# How to read pyroelectric response curves at several bias fields

A pyroelectric detector turns a temperature change into charge. The pyroelectric coefficient $p$ is the change in polarization $P$ per kelvin at fixed electric field. Near a ferroelectric transition it can be large, and a bias field is often applied to keep the crystal poled. How strong should that field be?

The figure below compares three fields in a Landau mean-field model of a uniform, single-domain crystal. The transition is continuous and lies at $T_0$ when no field is applied. The parameters are round numbers that represent no particular material, so the method carries over to other crystals, but the temperatures and fields do not.

## Start with the product

Warming the crystal by a small amount acts like an opposing field proportional to $P$. The susceptibility $\chi$, the change in $P$ per unit field, says how far the crystal yields to it. Hence $|p| = aP\chi$, where the constant $a$ is the size of that opposing field per kelvin of warming and per unit of polarization.

All three vertical axes are logarithmic, so a ratio appears as a vertical distance. To compare two fields, take the ratio of their polarizations in panel (a) and of their susceptibilities in panel (b). The larger ratio decides which field wins in panel (c).

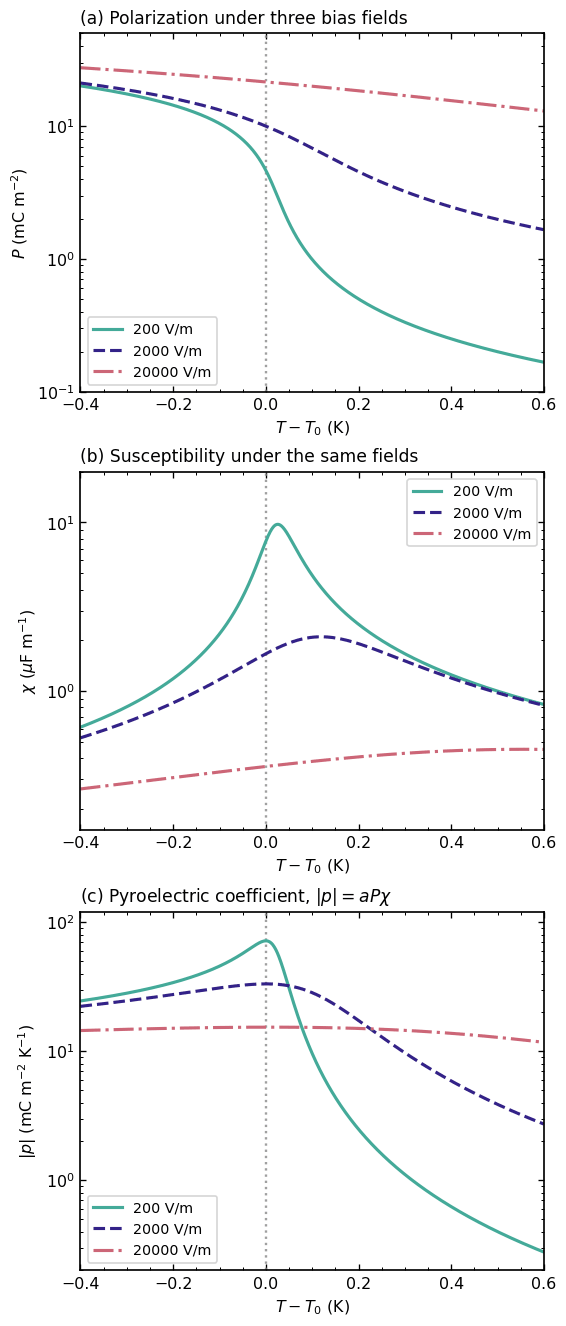

Try it at $T-T_0 = 0.2$ K with the two stronger fields. In (a), the salmon curve is above the dashed one by a factor of $18.5/4.5 \approx 4.1$. In (b), the dashed curve is above the salmon one by $1.9/0.41 \approx 4.6$. Softness wins narrowly, and in (c) the dashed curve is indeed slightly higher.

## Follow the uppermost curve

For a small temperature oscillation about a fixed working point, the best field is the one whose curve is highest in (c) at that temperature. Trace the upper edge of the three curves from left to right. It changes colour twice, and those two crossings are the temperatures at which to change the field. The third crossing, teal with salmon, lies beneath the dashed curve and has no bearing on the choice.

Each field has its own territory:

- **200 V/m** is best below $T_0$, throughout the range drawn, and just above it. Towards the left edge its lead over 2000 V/m becomes small.
- **2000 V/m** is best in the window between the two colour changes.
- **20000 V/m** is best from there to the right edge. Its curve is also the flattest, which helps if the working temperature drifts.

The right edge shows why the weakest field loses there. In (b) the teal and dashed curves have almost merged: the crystal is equally soft under both fields. In (a) they remain a factor of ten apart, the same as the ratio of the fields. Above $T_0$ the polarization has to be induced, and a weak field induces little for the warming to act on.

Panel (b) alone would also put the working point in the wrong place. Its maxima move to higher temperature as the field grows, while those in (c) stay practically at the dotted line. Beyond that line $\chi$ may still be rising, but $P$ is falling faster in proportion.

## For a large temperature step, subtract

If the temperature swings widely, the height of $|p|$ at one point is not enough. The charge released per unit electrode area at constant field is the drop in $P$, read from (a) as a difference.

Take a step from $T_0$ to $T_0 + 0.2$ K:

- 200 V/m: $4.6 - 0.5 = 4.1$ mC m$^{-2}$
- 2000 V/m: $10 - 4.5 = 5.5$ mC m$^{-2}$
- 20000 V/m: about 3 mC m$^{-2}$

For the last field, subtracting two nearly equal readings is imprecise. Panel (c) offers a better route: the curve is almost level at 15 mC m$^{-2}$ K$^{-1}$, and $15 \times 0.2 = 3$.

The middle field releases the most charge, although at the start of the step its coefficient is less than half that of the weakest field. The teal curve plunges most steeply in (a), but on a logarithmic axis steepness measures fractional loss. It loses nearly nine tenths of a small polarization; the dashed curve loses just over half of a larger one.

So settle the temperature swing before choosing the field. For a tiny oscillation, compare heights in (c); for a wide step, compare differences in (a).